I need a width for the PAW compensation charge so that $\tilde n+\hat n$ puts an ion's basin boundary where the true valence density does. Test case: a model ion with one 2s valence electron and no core, in a spherical cage density that rises outward from $n_0$ at the nucleus. $\tilde n$ is the smoothed valence density; $\hat n$, which ends at $R_g$, corrects its electron count inside the 120 pm sphere.

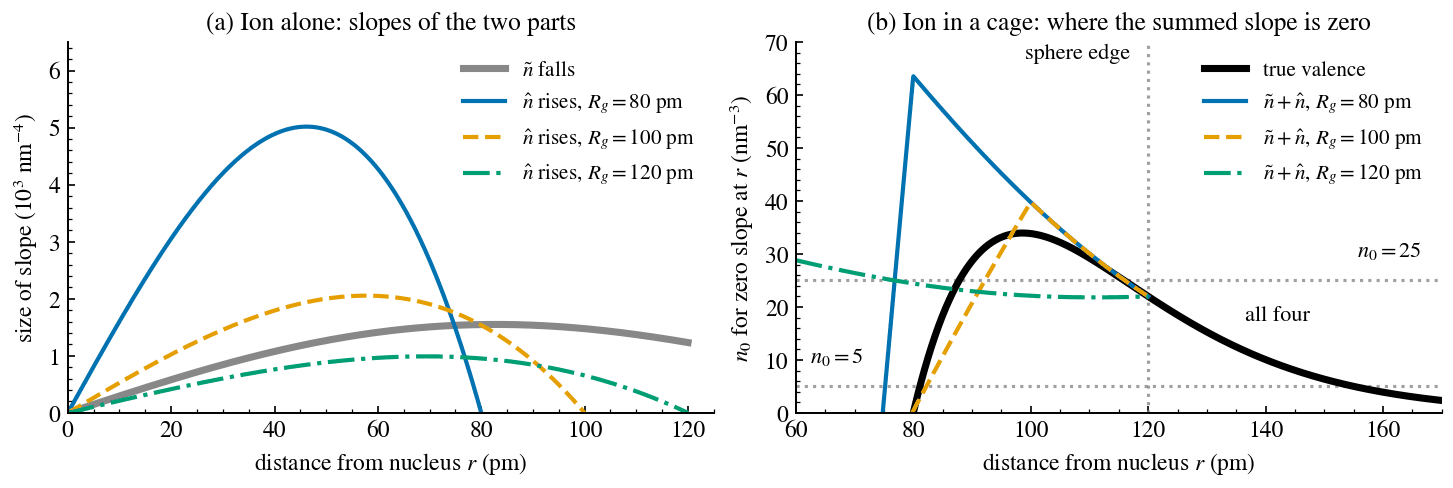

In (b), the boundary is where a curve drops through the chosen $n_0$ line on the way out. On the line $n_0=25$, black, blue and orange do this almost together, near 116 pm. Green drops through it far deeper inside.

Is the green $\hat n$ cancelling the ion's fall? Test at 90 pm. The blue $\hat n$ has already ended there, so blue in (b) shows $\tilde n$ alone: about 51 nm⁻³. From (a), $\tilde n$ falls at about 1.55 and the green $\hat n$ rises at about 0.85, both in $10^3$ nm⁻⁴. The fraction of the fall that survives is

$$\frac{1.55-0.85}{1.55}\approx0.45,\qquad 0.45\times51\approx23\ \text{nm}^{-3}.$$

Green in (b) passes through that height at 90 pm. So yes: $\hat n$ is negative and climbs back to zero, and its climb uses up more than half of the decline.

That gives me a rule. Read the height at which all four curves meet on the sphere edge. For a cage below it, the boundary lies outside the sphere and $R_g$ has no say, so I'd take 120 pm, the smoothest and easiest on the grid. For a cage somewhat above it, $\hat n$ must end before the boundary is reached. At $n_0=25$ I choose 100 pm; 80 pm gives the same boundary and needs a finer grid.

There is a ceiling, too. Try $n_0=50$: blue drops through it near 91 pm, but black's hump tops out at 34. The true boundary has jumped inward to the 2s node, near 40 pm and off the plot. Blue's false one belongs to $\tilde n$ itself, which has no node. Above the black peak, no $R_g$ will do, and I need the reconstructed density.